\section*{Warning time from an embedded end-of-life indicator}

\textbf{Conventions.} A dry bed of length $L$ removes a hydride from an inert carrier gas. Depth $z$ is measured from the inlet, and $t$ from the moment the feed enters. The gas concentration is $c(z,t)$, in moles per volume of gas. The loading $q(z,t)$ is the amount of hydride bound per volume of bed, and $q_b$ is its upper limit. The superficial velocity is $u$, the void fraction between the grains is $\varepsilon$, and the rate constant is $k$.

\textbf{Premises.} The flow is plug flow without axial dispersion. Temperature, pressure and $u$ are constant. The feed concentration $c_0$ is constant, the bed is fresh at the start, and uptake is irreversible with the Bohart--Adams rate $kc(q_b-q)$.

\subsection*{Problem 1: Balances in reduced form}

Write the balances for gas and solid. Show that a shifted clock removes the gas hold-up, and reduce the equations to a form without parameters.

\textbf{Solution.} Per volume of bed, the hydride lost by the gas is gained by the solid:
\begin{equation}
\varepsilon\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial z}=-\frac{\partial q}{\partial t},
\qquad
\frac{\partial q}{\partial t}=kc\,(q_b-q).
\end{equation}
Let $\theta=t-\varepsilon z/u$ be the time since the feed gas reached depth $z$. The chain rule gives
\begin{equation}
\left.\frac{\partial c}{\partial z}\right|_t=\left.\frac{\partial c}{\partial z}\right|_\theta-\frac{\varepsilon}{u}\frac{\partial c}{\partial\theta},
\end{equation}
so the hold-up term cancels and $u\,(\partial c/\partial z)_\theta=-\partial q/\partial\theta$ remains. Define
\begin{equation}
C=\frac{c}{c_0},\qquad Q=\frac{q}{q_b},\qquad \xi=\frac{kq_bz}{u},\qquad \tau=kc_0\theta .
\end{equation}
Both sides of the gas balance then carry the factor $kq_bc_0$, which divides out:
\begin{equation}
\frac{\partial C}{\partial\xi}=-\frac{\partial Q}{\partial\tau},\qquad
\frac{\partial Q}{\partial\tau}=C(1-Q).
\end{equation}
The conditions are $C=1$ at $\xi=0$ and $Q=0$ at $\tau=0$.

\subsection*{Problem 2: The concentration profile}

Solve the reduced equations for $C$ and $Q$.

\textbf{Solution.} Let $S=1-Q$ be the unused fraction of the capacity. The rate law becomes $\partial S/\partial\tau=-CS$. Since $S=1$ at $\tau=0$, $S$ stays positive and
\begin{equation}
C=-\frac{\partial\ln S}{\partial\tau}.
\end{equation}
The gas balance reads $\partial C/\partial\xi=\partial S/\partial\tau$. Inserting $C$ gives
\begin{equation}
\frac{\partial}{\partial\tau}\left(\frac{\partial\ln S}{\partial\xi}+S\right)=0 .
\end{equation}
The bracket therefore keeps its value from $\tau=0$, where $S=1$ at every depth. That value is 1, and hence
\begin{equation}
\frac{\partial S}{\partial\xi}=S(1-S).
\end{equation}
At the inlet $C=1$, so $S(0,\tau)=e^{-\tau}$. The logistic equation makes $1/S-1$ decay as $e^{-\xi}$:
\begin{equation}
\frac1S-1=(e^{\tau}-1)e^{-\xi}
\quad\Longrightarrow\quad
S=\frac{e^{\xi}}{e^{\tau}+e^{\xi}-1}.
\end{equation}
Differentiating $\ln S$ and forming $1-S$ yields
\begin{equation}
C=\frac{e^{\tau}}{e^{\tau}+e^{\xi}-1},\qquad
Q=\frac{e^{\tau}-1}{e^{\tau}+e^{\xi}-1}.
\end{equation}

\subsection*{Problem 3: Arrival time of a chosen concentration}

Find the time at which the gas at depth $z$ reaches a concentration $c<c_0$. Give its form for a developed front.

\textbf{Solution.} Division by $e^\tau$ gives
\begin{equation}
\frac{c_0}{c}-1=(e^{\xi}-1)e^{-\tau}.
\end{equation}
The right side falls steadily with $\tau$, so each level is reached once at a given depth. At $\tau=0$ the concentration is $c_0e^{-\xi}$; the level must be at least this high to be reached at $\tau\ge0$. Taking logarithms and restoring the clock,
\begin{equation}
t(z,c)=\frac{\varepsilon z}{u}+\frac{1}{kc_0}\left[\ln(e^{\xi}-1)-\ln\left(\frac{c_0}{c}-1\right)\right].
\end{equation}
Write $\ln(e^\xi-1)=\xi+\ln(1-e^{-\xi})$. A developed front means $e^{-\xi}\ll1$, so the last logarithm is dropped. The hold-up time is a fraction $\varepsilon c_0/q_b$ of $q_bz/(uc_0)$ and is dropped for $\varepsilon c_0\ll q_b$. Then
\begin{equation}
t(z,c)=\frac{q_bz}{uc_0}-\frac{1}{kc_0}\ln\left(\frac{c_0}{c}-1\right).
\end{equation}

\subsection*{Problem 4: The warning time}

An indicator at depth $z<L$ trips when the local gas reaches $c_s$. The outlet limit is $c_b$. Find the time $t_w$ between the trip and the moment the outlet reaches $c_b$, and determine the sign of the error made by the developed-front formula.

\textbf{Solution.} The warning time is $t(L,c_b)-t(z,c_s)$. For the developed front,
\begin{equation}
\boxed{\,t_w=\frac{q_b(L-z)}{uc_0}-\frac{1}{kc_0}\ln\frac{c_0/c_b-1}{c_0/c_s-1}\,}
\end{equation}
With the full arrival times, two terms are added to this expression:
\begin{equation}
\Delta_1=\frac{\varepsilon(L-z)}{u},\qquad
\Delta_2=\frac{1}{kc_0}\ln\frac{1-e^{-\xi_L}}{1-e^{-\xi_z}},
\end{equation}
where $\xi_L$ and $\xi_z$ are the values of $\xi$ at the outlet and at the indicator. Both terms are positive because $L>z$ and $\xi_L>\xi_z$. Within the stated premises, the boxed formula therefore underestimates the warning and errs on the safe side.

For $c_s>c_b$ the logarithm is positive and shortens the warning. For $c_s<c_b$ it is negative and lengthens it.

\subsection*{Problem 5: Geometry of the front and response of a colour marker}

(a) Express $t_w$ through the front speed and the distance between the levels $c_s$ and $c_b$. When does the indicator give a warning at all?

(b) A colour marker responds to the local conversion of the sorbent and turns at $Q=X_s$. Which value of $c_s$ belongs in the formula?

\textbf{Solution.} (a) Solving the developed arrival time for the position of a level $c$ gives
\begin{equation}
z_c(t)=vt+\frac{u}{kq_b}\ln\left(\frac{c_0}{c}-1\right),\qquad v=\frac{uc_0}{q_b}.
\end{equation}
Every level moves at the same speed $v$. The level $c_b$ lies ahead of $c_s$ by
\begin{equation}
\delta=\frac{u}{kq_b}\ln\frac{c_0/c_b-1}{c_0/c_s-1},
\end{equation}
which is a lead for $c_s>c_b$. When the indicator trips, the level $c_b$ stands at $z+\delta$ and still has to travel $L-z-\delta$:
\begin{equation}
t_w=\frac{L-z-\delta}{v}.
\end{equation}
The indicator warns in advance if $L-z>\delta$. A required warning $t_r$ limits its depth to
\begin{equation}
z\le z_{\max}=L-\delta-vt_r .
\end{equation}

(b) Setting $Q=X_s$ in the solution of Problem 2 gives
\begin{equation}
e^{\tau}=1+\frac{X_s}{1-X_s}\,e^{\xi}.
\end{equation}
If $X_se^{\xi}/(1-X_s)\gg1$, the 1 is dropped and $\tau=\xi-\ln(1/X_s-1)$. This is the developed arrival condition for a gas level $c=X_sc_0$. The marker is therefore described by $c_s=X_sc_0$.

\subsection*{Problem 6: Colour indicator two-thirds down a hydride column}

A model column of length 60 cm treats a hydride in nitrogen at 300 K and 1 atm. The feed mole fraction is 1\,\% and the superficial velocity is 0.05 m/s. The outlet limit is a mole fraction of 0.0001\,\%. The indicator sits at $z=2L/3$ and is assumed to turn at a local gas mole fraction of 0.01\,\%. Further assumed parameters are $q_b=$ 2000 mol/m$^3$, $k=$ 0.001 m$^3$/(mol\,s) and $\varepsilon=$ 0.4. The gas is treated as ideal.

(a) Check that the front is developed at the indicator.

(b) Calculate the warning time and compare it with the estimate that ignores the shape of the front.

(c) Calculate the two omitted terms.

(d) A cylinder change requires 2 h of warning. Does the position suffice, and how deep may the indicator sit?

\textbf{Solution.} (a) The feed concentration is
\begin{equation}
c_0=\frac{y_0p}{RT},
\end{equation}
which gives 0.406 mol/m$^3$. With $z=2L/3$, the reduced depths are $\xi_z=$ 16 and $\xi_L=$ 24. Since $\xi_z$ is far above 1, $e^{-\xi_z}\ll1$ and the front is developed at the indicator and at the outlet. Both thresholds also exceed the initial levels $c_0e^{-\xi}$ at their positions.

(b) One third of the bed lies behind the indicator, so
\begin{equation}
t_w=\frac{q_bL}{3uc_0}-\frac{1}{kc_0}\ln\frac{c_0/c_b-1}{c_0/c_s-1}.
\end{equation}
At common temperature and pressure, the concentration ratios equal the ratios of mole fractions. The first term is 5.47 h and the second, without its minus sign, is 3.16 h. The result is
\begin{equation}
t_w= 2.31 \ \mathrm{h}.
\end{equation}
The estimate from the unused third of the bed alone is the first term. The shape of the front removes 57.7\,\% of it.

The same result follows from the geometry. The front advances 3.66 cm per hour, and the outlet limit runs $\delta=$ 11.5 cm ahead of the indicator level. Of the 20 cm between indicator and outlet, 8.46 cm remain to be crossed when the colour turns.

The gas profile at the moment the indicator turns is compared with the profile at the moment the outlet reaches its limit, for a feed mole fraction of 1\,% and a superficial velocity of 0.05 m/s, with the gas hold-up neglected. On the earlier profile the outlet limit already lies at a depth of 51.5 cm, well beyond the indicator. The warning lasts only while the front moves this crossing over the short remaining distance to the outlet.

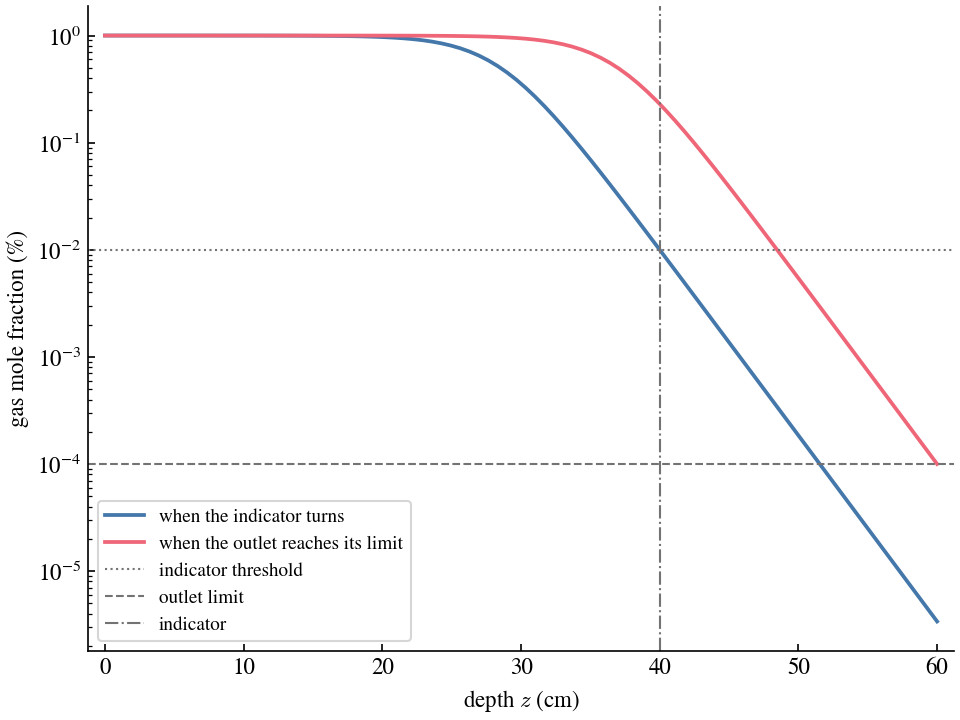

The indicator turns 7.80 h after the start, and the outlet reaches its limit after 10.1 h.

(c) The hold-up term is $\Delta_1=$ 1.60 s, and the term from the developing front is $\Delta_2=$ 0.277 ms. Both lengthen the warning, and their sum is less than one thousandth of $t_w$.

(d) The calculated warning exceeds the requirement, so the position suffices. The greatest permitted depth is
\begin{equation}
z_{\max}=L-\delta-vt_r= 41.2 \ \mathrm{cm},
\end{equation}
compared with the actual depth of 40 cm. The margin in depth is 1.15 cm.

By Problem 5(b), a marker that turns at a sorbent conversion of 1\,\% gives the same warning time in the developed-front approximation. These times belong to the model column with its assumed capacity, rate constant and indicator threshold.